# The extinction paradox and the Fock edge correction

A sphere of radius $R$ intercepts the rays that fall on the area $\pi R^2$. At short wavelength it nevertheless removes from a plane wave the power that falls on twice that area. We derive this factor of 2, trace the second half to diffraction, and compute the leading correction, which comes from waves that graze the rim.

## 1. Premises and conventions

1. A plane wave with time dependence $e^{-i\omega t}$ and wavenumber $k$ travels through a uniform, lossless medium and meets a single sphere. The size parameter is $x=kR$.
2. The surface obeys one of three conditions: a scalar field vanishes there (Dirichlet, label D), its normal derivative vanishes (Neumann, label N), or the tangential electric field of an electromagnetic wave vanishes (perfect conductor, label C). Section 9 replaces this premise by a penetrable, absorbing sphere.
3. For unit incident amplitude the scattered far field is $f(\theta)e^{ikr}/r$, with $\theta$ measured from the forward direction.
4. The extinction cross-section $\sigma_{\rm ext}$ is the scattered plus absorbed power divided by the incident intensity. The optical theorem gives $\sigma_{\rm ext}=(4\pi/k)\,\mathrm{Im}f(0)$. The extinction efficiency is $Q_{\rm ext}=\sigma_{\rm ext}/\pi R^2$.
5. The sphere is large, $x\gg1$, and order symbols refer to $x\to\infty$.

From the spherical Bessel functions we form $\psi_n(\rho)=\rho j_n(\rho)$, $\chi_n(\rho)=-\rho y_n(\rho)$ and the outgoing combination $\xi_n=\psi_n-i\chi_n=\rho h_n^{(1)}(\rho)$. With $\nu=n+\tfrac12$, all three solve

$$w''+\left(1-\frac{\nu^2-\tfrac14}{\rho^2}\right)w=0. \tag{1}$$

A prime is a derivative with respect to the argument and a star is a complex conjugate. Where no argument is shown, these functions are taken at $\rho=x$.

## 2. Extinction as a sum over partial waves

Expand the scalar field as the plane wave plus outgoing waves with unknown coefficients $\alpha_n$:

$$u=\sum_{n=0}^\infty i^n(2n+1)\left[j_n(kr)-\alpha_nh_n^{(1)}(kr)\right]P_n(\cos\theta).$$

The Legendre polynomials $P_n$ are orthogonal, so each term must meet the boundary condition by itself. Setting the bracket, or its radial derivative, to zero at $r=R$ gives

$$\alpha_n^{\rm D}=\frac{\psi_n}{\xi_n},\qquad \alpha_n^{\rm N}=\frac{\psi_n'-\psi_n/x}{\xi_n'-\xi_n/x}. \tag{2}$$

At large distance $i^nh_n^{(1)}(kr)\to e^{ikr}/(ikr)$. This fixes the amplitude, and the optical theorem then gives the efficiency for any set of coefficients:

$$f(\theta)=\frac ik\sum_{n=0}^\infty(2n+1)\alpha_nP_n(\cos\theta),\qquad Q[\alpha]=\frac4{x^2}\sum_{n=0}^\infty(2n+1)\,\mathrm{Re}\,\alpha_n. \tag{3}$$

For the perfect conductor, Mie's solution has transverse-electric (TE) coefficients $b_n=\psi_n/\xi_n$ and transverse-magnetic (TM) coefficients $a_n=\psi_n'/\xi_n'$, with

$$Q_{\rm C}=\frac2{x^2}\sum_{n=1}^\infty(2n+1)\,\mathrm{Re}(a_n+b_n)=\frac{Q[a]+Q[b]}2-\frac2{x^2}. \tag{4}$$

The last term removes the order $n=0$, for which $\psi_0=\sin x$ and $\chi_0=\cos x$ give $\mathrm{Re}(a_0+b_0)=\cos^2x+\sin^2x=1$.

We call $\alpha_n^{\rm D}$ and $b_n$ *value type*, and $\alpha_n^{\rm N}$ and $a_n$ *slope type*. Each has the form $A/(A-iB)$ with real $A$ and $B$. Therefore

$$\mathrm{Re}\,\alpha_n=|\alpha_n|^2=\frac{A^2}{A^2+B^2},\qquad \alpha_n=\frac{1-S_n}2,\quad |S_n|=1. \tag{5}$$

Here $S_n$ is the factor by which the sphere multiplies the outgoing part of partial wave $n$. Its unit modulus means that no power is absorbed.

## 3. Waves that hit and waves that miss

The coefficient in (1) changes sign near $\rho=\nu$. Partial wave $n$ therefore oscillates outside the radius $\nu/k$ and decays inside it, so $\nu/k$ is its distance of closest approach.

**Waves that hit, $\nu<x$.** Put $\cos\beta=\nu/x$ with $0<\beta\le\pi/2$. Debye's large-order forms are

$$\psi_n\simeq\frac{\sin\varphi}{\sqrt{\sin\beta}},\qquad \chi_n\simeq\frac{\cos\varphi}{\sqrt{\sin\beta}},\qquad \varphi=\sqrt{x^2-\nu^2}-\nu\beta+\frac\pi4. \tag{6}$$

Differentiation gives $\partial\varphi/\partial x=\sin\beta$ and $\partial\varphi/\partial\nu=-\beta$. To leading order a derivative acts on the phase, so $\psi_n'\simeq\sqrt{\sin\beta}\cos\varphi$ and $\chi_n'\simeq-\sqrt{\sin\beta}\sin\varphi$. Substitution yields

$$S_n\simeq\pm e^{-2i\varphi},\qquad \mathrm{Re}\,\alpha_n\simeq\tfrac12\mp\tfrac12\cos2\varphi, \tag{7}$$

with the upper sign for value type and the lower sign for slope type.

**Waves that miss, $\nu>x$.** Here Debye's forms are real exponentials, and the coefficients fall off as

$$|\alpha_n|\simeq\tfrac12e^{-2\eta},\qquad \eta=\nu\,\mathrm{arcosh}(\nu/x)-\sqrt{\nu^2-x^2}. \tag{8}$$

**The penumbra.** Close to the edge $\beta\simeq\sqrt{2(x-\nu)/x}$. Integrating $\partial\varphi/\partial\nu=-\beta$ from the edge gives

$$\varphi-\frac\pi4\simeq\frac23\sqrt{\frac2x}\,(x-\nu)^{3/2}.$$

The exponent $\eta$ has the same form with $\nu-x$ in place of $x-\nu$. Both are of order one when $|\nu-x|$ is of order $x^{1/3}$. The change from (7) to (8) thus takes place in the band $n+\tfrac12=x+O(x^{1/3})$, called the penumbra.

## 4. The limit of 2

Bessel functions are smooth in their order, so we may treat $\nu$ as continuous and define $G(\nu)=\nu\,\mathrm{Re}\,\alpha(\nu)$. Poisson's summation formula turns (3) into

$$Q=\frac8{x^2}\sum_{n=0}^\infty G(n+\tfrac12)=\frac8{x^2}\sum_{p=-\infty}^\infty(-1)^p\int_0^\infty G(\nu)e^{2\pi ip\nu}\,d\nu.$$

By (7), the phases in these integrals change with $\nu$ at the rates $2\pi p$ and $2\pi p\pm2\beta$. Since $2\beta\le\pi$, no rate vanishes when $p\ne0$. Repeated integration by parts then leaves end-point terms at $\nu=0$. These are of order $1/p^2$ because $G(0)=0$, and their sum contributes $O(x^{-2})$ to $Q$.

In the term $p=0$, add and subtract $\tfrac12\Theta(x-\nu)$, where $\Theta$ is the unit step. The step contributes $(8/x^2)\int_0^x\tfrac12\nu\,d\nu=2$, so

$$Q=2+\frac8{x^2}\int_0^\infty\nu\left[\mathrm{Re}\,\alpha(\nu)-\tfrac12\Theta(x-\nu)\right]d\nu+O(x^{-2}). \tag{9}$$

Beyond the penumbra the bracket is exponentially small. Below the penumbra it oscillates as $\cos2\varphi$, and the one stationary point of that phase is $\beta=0$, the edge itself. By the principle of stationary phase the penumbra controls the integral.

There the bracket is bounded, the weight is $\nu\simeq x$, and the width is of order $x^{1/3}$. The second term of (9) is therefore of order $x^{-2}\cdot x\cdot x^{1/3}=x^{-2/3}$. Hence $Q_{\rm ext}\to2$ for both scalar spheres and, through (4), for the conductor.

## 5. Half of the extinction is diffraction

Let $L$ be the integer nearest to $x$, so that the orders $n=0,\dots,L-1$ hit the sphere. For these orders, split $\alpha_n=\tfrac12-\tfrac12S_n$ in (3):

$$f_{\rm d}=\frac i{2k}\sum_{n=0}^{L-1}(2n+1)P_n,\qquad f_{\rm r}=-\frac i{2k}\sum_{n=0}^{L-1}(2n+1)S_nP_n.$$

The reflected part $f_{\rm r}$ carries the boundary condition through $S_n$. The diffracted part $f_{\rm d}$ is independent of it: this wave cancels the outgoing parts of the incident partial waves that hit, and so forms the shadow.

The integral of $P_n^2$ over all directions is $4\pi/(2n+1)$. With orthogonality and $|S_n|=1$, the two parts have equal cross-sections:

$$\sigma_{\rm d}=\sigma_{\rm r}=\frac\pi{k^2}\sum_{n=0}^{L-1}(2n+1)=\frac{\pi L^2}{k^2}\simeq\pi R^2.$$

Together they make up the limit $2\pi R^2$. Their interference and the orders $n\ge L$ therefore add up to a vanishing fraction of the total.

To find where the diffracted power goes, use the small-angle form $P_n(\cos\theta)\simeq J_0(\nu\theta)$, with $J_0$ and $J_1$ the ordinary Bessel functions. Replacing the sum by an integral gives

$$f_{\rm d}\simeq\frac ik\int_0^x\nu J_0(\nu\theta)\,d\nu=iR\,\frac{J_1(x\theta)}\theta. \tag{10}$$

The derivative of $J_0^2(z)+J_1^2(z)$ is $-2J_1^2(z)/z$. The cross-section for diffraction into a cone of half-angle $\theta_0\ll1$ is therefore

$$2\pi\int_0^{\theta_0}|f_{\rm d}|^2\theta\,d\theta=\pi R^2\left[1-J_0^2(x\theta_0)-J_1^2(x\theta_0)\right]. \tag{11}$$

The first dark ring lies where $x\theta$ equals 3.832, and it encloses 83.8 % of the diffracted power. The bracket tends to 1 as $x\theta_0$ grows, so the diffracted power is confined to angles of order $1/x$.

The same pattern holds for the conductor. Its two Mie amplitudes follow from (3) on replacing $\alpha_nP_n$, for $n\ge1$, by $(a_n\pi_n+b_n\tau_n)/[n(n+1)]$ or by the same expression with $a_n$ and $b_n$ exchanged. Here $\pi_n=P_n'(\cos\theta)$ and $\tau_n=d(\pi_n\sin\theta)/d\theta$. Legendre's equation gives

$$\pi_n+\tau_n=n(n+1)P_n+(1-\cos\theta)P_n'.$$

Since $|P_n'|\le n(n+1)/2$, the last term drops out as $\theta\to0$, and setting $a_n=b_n=\tfrac12$ returns (10).

This resolves the paradox. Extinction counts every deflection, however small. Ray optics counts the diffracted power as part of the undeflected beam, which leaves the area $\pi R^2$.

## 6. The penumbra in terms of Airy functions

To evaluate the integral in (9), we need the coefficients inside the penumbra. Near $\rho=\nu\simeq x$, the coefficient of $w$ in (1) is $2(\rho-\nu)/x$ to first order. The substitution $t=(\nu-\rho)/m$ gives $d^2w/dt^2=(2m^3/x)\,t\,w$. This is Airy's equation if $2m^3=x$, so on the surface of the sphere we define

$$m=\left(\frac x2\right)^{1/3},\qquad t=\frac{\nu-x}m.$$

The solution is a combination of $\mathrm{Ai}(t)$ and $\mathrm{Bi}(t)$, fixed by matching to (6). For large negative $t$, these two functions approach $\pi^{-1/2}|t|^{-1/4}$ times the sine and the cosine, respectively, of $\tfrac23|t|^{3/2}+\tfrac\pi4$. In the same range, Section 3 gives $\varphi\simeq\tfrac23|t|^{3/2}+\tfrac\pi4$ and $\sin\beta\simeq|t|^{1/2}/m$. Comparison yields

$$\psi_n\simeq\sqrt{\pi m}\,\mathrm{Ai}(t),\qquad \chi_n\simeq\sqrt{\pi m}\,\mathrm{Bi}(t). \tag{12}$$

Since $d/d\rho=-m^{-1}d/dt$, the slopes are $\psi_n'\simeq-\sqrt{\pi/m}\,\mathrm{Ai}'(t)$ and $\chi_n'\simeq-\sqrt{\pi/m}\,\mathrm{Bi}'(t)$.

At fixed $t$, the next term in the expansion of (1) is smaller by a factor of order $m/x=1/(2m^2)$. The terms $\psi_n/x$ and $\xi_n/x$ in (2) are smaller than the slopes beside them by the same order. To leading order the four coefficients thus reduce to two edge functions, $E_{\rm D}$ for value type and $E_{\rm N}$ for slope type:

$$E_{\rm D}(t)=\frac{\mathrm{Ai}}{\mathrm{Ai}-i\,\mathrm{Bi}},\qquad E_{\rm N}(t)=\frac{\mathrm{Ai}'}{\mathrm{Ai}'-i\,\mathrm{Bi}'}. \tag{13}$$

In (9), put $d\nu=m\,dt$ and $\nu=x\,[1+t/(2m^2)]\simeq x$, and let the lower limit $-x/m$ go to $-\infty$. The prefactor becomes $8m/x=2^{8/3}x^{-2/3}$, so

$$Q\simeq2+c\,x^{-2/3},\qquad c=2^{8/3}\,\mathrm{Re}\int_{-\infty}^\infty\left[E(t)-\tfrac12\Theta(-t)\right]dt. \tag{14}$$

The constant $c$ depends on the type of boundary condition and is independent of size and wavelength.

## 7. Evaluating the edge integral

On the positive axis $E$ decays as $\exp(-\tfrac43t^{3/2})$, so $K=\int_0^\infty E(t)\,dt$ converges. On the negative axis $E-\tfrac12$ oscillates with constant modulus. We turn that half of the path into a direction in which the integrand decays.

**Rewrite the integrand.** With $\Omega=e^{2\pi i/3}$, the connection formula for Airy functions reads

$$\mathrm{Ai}(t)\mp i\,\mathrm{Bi}(t)=2e^{\mp i\pi/3}\,\mathrm{Ai}(\Omega^{\pm1}t). \tag{15}$$

Using it and its derivative in (13) gives

$$E_{\rm D}-\frac12=\frac\Omega2\,\frac{\mathrm{Ai}(t/\Omega)}{\mathrm{Ai}(\Omega t)},\qquad E_{\rm N}-\frac12=\frac1{2\Omega}\,\frac{\mathrm{Ai}'(t/\Omega)}{\mathrm{Ai}'(\Omega t)}.$$

**Locate the poles.** The zeros of $\mathrm{Ai}$ and $\mathrm{Ai}'$ lie on the negative real axis, so the poles lie on the ray $\arg t=\pi/3$. The sector $2\pi/3\le\arg t\le\pi$ contains none.

**Bound the arc.** Put $t=T\Omega e^{i\gamma}$ with $0\le\gamma\le\pi/3$. For large $T$, the form $\mathrm{Ai}(z)\propto z^{-1/4}\exp(-\tfrac23z^{3/2})$ shows that both ratios have a modulus proportional to $\exp[-\tfrac43T^{3/2}\cos(3\gamma/2)]$. Since $\cos(3\gamma/2)\ge1-3\gamma/\pi$, the integral over the arc is $O(T^{-1/2})$ and vanishes as $T\to\infty$. Cauchy's theorem lets us move the path to the ray $t=\Omega s$ with $s\ge0$.

**Evaluate on the new ray.** The numerators are now $\mathrm{Ai}(s)$ and $\mathrm{Ai}'(s)$. Because $\Omega^2=1/\Omega$, equation (15) gives the denominators as $\tfrac12e^{-i\pi/3}(\mathrm{Ai}+i\,\mathrm{Bi})$ and $\tfrac12e^{i\pi/3}(\mathrm{Ai}'+i\,\mathrm{Bi}')$, taken at $s$. The phase factors combine to $-1$ in both cases, so

$$E(\Omega s)-\tfrac12=-E(s)^*.$$

The path runs from $s=\infty$ to $0$ with $dt=\Omega\,ds$, and it contributes $\Omega K^*$. The real part of the whole integral in (14) is

$$\mathrm{Re}\,(K+\Omega K^*)=\tfrac12\left(\mathrm{Re}\,K+\sqrt3\,\mathrm{Im}\,K\right).$$

Inserting the real and imaginary parts of (13) leaves two real, rapidly converging integrals:

$$c_{\rm D}=2^{5/3}\int_0^\infty\frac{\mathrm{Ai}^2+\sqrt3\,\mathrm{Ai}\,\mathrm{Bi}}{\mathrm{Ai}^2+\mathrm{Bi}^2}\,dt,\qquad c_{\rm N}=2^{5/3}\int_0^\infty\frac{\mathrm{Ai}'^2+\sqrt3\,\mathrm{Ai}'\,\mathrm{Bi}'}{\mathrm{Ai}'^2+\mathrm{Bi}'^2}\,dt. \tag{16}$$

The terms dropped in Section 6 carry a factor $m^{-2}$ and powers of $t$. On the new path the integrand decays faster than any power, so these terms have finite integrals and contribute $O(x^{-4/3})$ to $Q$.

## 8. The result

Under the premises of Section 1,

$$\boxed{Q_{\rm ext}=2+c\,x^{-2/3}+O(x^{-4/3})} \tag{17}$$

The second term is the Fock edge correction. Numerical integration of (16) gives $c_{\rm D}$ = 1.992 for the Dirichlet sphere and $c_{\rm N}$ = -1.729 for the Neumann sphere. By (4), the conductor is an equal mixture of value type and slope type, so its constant is the mean, $c_{\rm C}=(c_{\rm D}+c_{\rm N})/2$ = 0.132.

Writing $\sigma_{\rm ext}=2\pi(R+\delta)^2$ expresses the correction as a shift of the rim by $\delta\simeq\tfrac14cRx^{-2/3}$. The shift is outward for the Dirichlet sphere and inward for the Neumann sphere. For the conductor the two polarisations nearly cancel.

The edge correction in (17) sets how each sphere approaches the limit of 2: the curves show $2+c\,x^{-2/3}$ for the three constants, and the points come from direct summation of (3) and (4) at $x$ = 27, 64 and 125. The Dirichlet sphere approaches the limit from above and the Neumann sphere from below, while the conductor stays just above it throughout. The points move closer to the curves as the sphere grows.

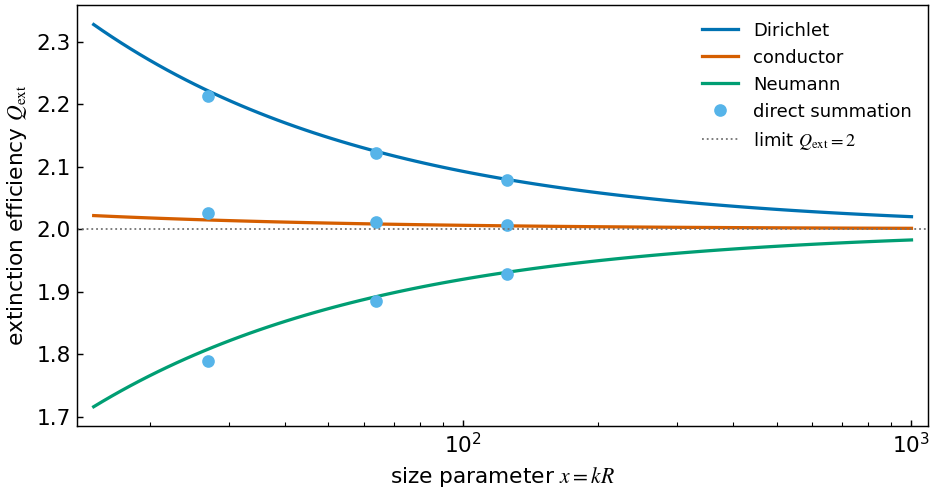

Equation (17) predicts that $(Q_{\rm ext}-2)\,x^{2/3}$ tends to $c$. The table gives this quantity from direct summation of (3) and (4). The fourth row extrapolates the first three to infinite size with a quadratic in $x^{-2/3}$, and it reproduces the integrals.

| Source | Dirichlet | Neumann | Conductor |
|---|---|---|---|
| Sum at $x$ = 27 | 1.914 | -1.907 | 0.226 |
| Sum at $x$ = 64 | 1.948 | -1.840 | 0.188 |
| Sum at $x$ = 125 | 1.964 | -1.803 | 0.169 |
| Extrapolated | 1.992 | -1.729 | 0.132 |
| Integrals (16) | 1.992 | -1.729 | 0.132 |

## 9. A penetrable sphere

Now let the sphere be homogeneous and non-magnetic, with permittivity $\epsilon$ relative to its surroundings and $\mathrm{Im}\,\epsilon>0$. Square roots of complex quantities are taken with positive imaginary part. The extinction is still the Mie sum in (4), but both coefficients take the form

$$\frac{\psi_n'-\Gamma\psi_n}{\xi_n'-\Gamma\xi_n},\qquad \Gamma_{\rm TE}=\sqrt\epsilon\,\frac{\psi_n'(\sqrt\epsilon\,x)}{\psi_n(\sqrt\epsilon\,x)},\qquad \Gamma_{\rm TM}=\frac{\Gamma_{\rm TE}}\epsilon. \tag{18}$$

Assume that the sphere is opaque even to grazing waves, $x^{2/3}\,\mathrm{Im}\sqrt\epsilon\gg1$. The distance of the interior argument $\sqrt\epsilon\,x$ from every real order $\nu$ is then large compared with the penumbra width $x^{1/3}$, so Debye's form holds for the interior field of the waves that hit and of those in the penumbra. Its inward-travelling exponential dominates, and $\Gamma_{\rm TE}\simeq-i\sqrt{\epsilon-\nu^2/x^2}$.

For the waves that hit, inserting (6) into (18) gives

$$S_n\simeq e^{-2i\varphi}\,\frac{\Gamma+i\sin\beta}{\Gamma-i\sin\beta}.$$

The new factor varies slowly with $\nu$ and leaves the rapid phase unchanged. The argument of Section 4 therefore still gives the limit 2.

In the penumbra, (12) turns (18) into

$$E(t)=\frac{\mathrm{Ai}'-q\,\mathrm{Ai}}{(\mathrm{Ai}'-i\,\mathrm{Bi}')-q\,(\mathrm{Ai}-i\,\mathrm{Bi})},\qquad q_{\rm TE}=im\sqrt{\epsilon-1},\qquad q_{\rm TM}=\frac{q_{\rm TE}}\epsilon, \tag{19}$$

where $q=-m\Gamma$ is taken at $\nu=x$. This function becomes $E_{\rm D}$ for large $|q|$ and $E_{\rm N}$ for small $|q|$. Two regimes follow.

**Fixed permittivity, $x\to\infty$.** Both values of $|q|$ grow as $x^{1/3}$, so both polarisations become value type. To first order in $1/q$, the combination $\mathrm{Ai}-\mathrm{Ai}'/q$ equals $\mathrm{Ai}(t-1/q)$, and likewise for $\mathrm{Bi}$. The edge function is thus $E_{\rm D}$ shifted by $1/q$. It falls from $\tfrac12$ to $0$ along the path of Section 7, so the shift adds $1/(2q)$ to the integral in (14) and $(4m/x)\,\mathrm{Re}(1/q)$ to $Q[a]$ or $Q[b]$. This is of order $1/x$, and hence

$$Q_{\rm ext}=2+c_{\rm D}\,x^{-2/3}+O(x^{-1}).$$

**Fixed large $x$, $|\epsilon|\to\infty$.** Now $|q_{\rm TE}|\gg1$ while $|q_{\rm TM}|\ll1$. The TE waves are value type and the TM waves are slope type, so the constant is $c_{\rm C}$. For a highly conducting sphere, the size of $|q_{\rm TM}|\simeq m/\sqrt{|\epsilon|}$ decides which of the two constants applies.

## 10. Illustration: a copper sphere at 30 GHz

Take a copper sphere of radius 10 cm in vacuum, illuminated at 30 GHz. We represent it by a model conductor with an assumed conductivity $\kappa$ of 5 × 10⁷ S/m and $\epsilon=1+i\kappa/(\epsilon_0\omega)$, where $\epsilon_0$ is the vacuum permittivity. The numbers below belong to this model.

**Scales.** The wavelength is 9.99 mm, so $x$ = 62.9 and $m$ = 3.16. One unit of $t$ corresponds to a distance $m/k$ = 5.02 mm at the rim.

**Regime.** The opacity parameter $x^{2/3}\,\mathrm{Im}\sqrt\epsilon$ is 6.1 × 10⁴. Equation (19) gives $|q_{\rm TE}|$ = 1.7 × 10⁴ and $|q_{\rm TM}|$ = 5.8 × 10⁻⁴. The model lies in the second regime of Section 9, so we treat it as a perfect conductor.

**Leading term.** The geometric cross-section is 314.2 cm², and the limit $Q_{\rm ext}=2$ gives 628.3 cm². Half of this is diffraction, whose first dark ring lies at 3.49° from the forward direction by (10).

**Edge term.** The TE waves add $\tfrac12c_{\rm D}x^{-2/3}$ = 0.0630 to the efficiency, and the TM waves add $\tfrac12c_{\rm N}x^{-2/3}$ = -0.0547. The net correction is 0.0083, equivalent to moving the rim outward by 0.21 mm. Equation (17) then gives $Q_{\rm ext}$ = 2.0083 and $\sigma_{\rm ext}$ = 630.9 cm².

**Comparison with the full series.** Direct summation of (4) gives $Q_{\rm ext}$ = 2.0119 and $\sigma_{\rm ext}$ = 632.1 cm². The difference in efficiency, 0.0036, is 0.90 times $x^{-4/3}$, the order of the remainder in (17). Because the two polarisations nearly cancel in the edge term, this remainder is 43 % of the net correction, while it is 0.18 % of the total extinction.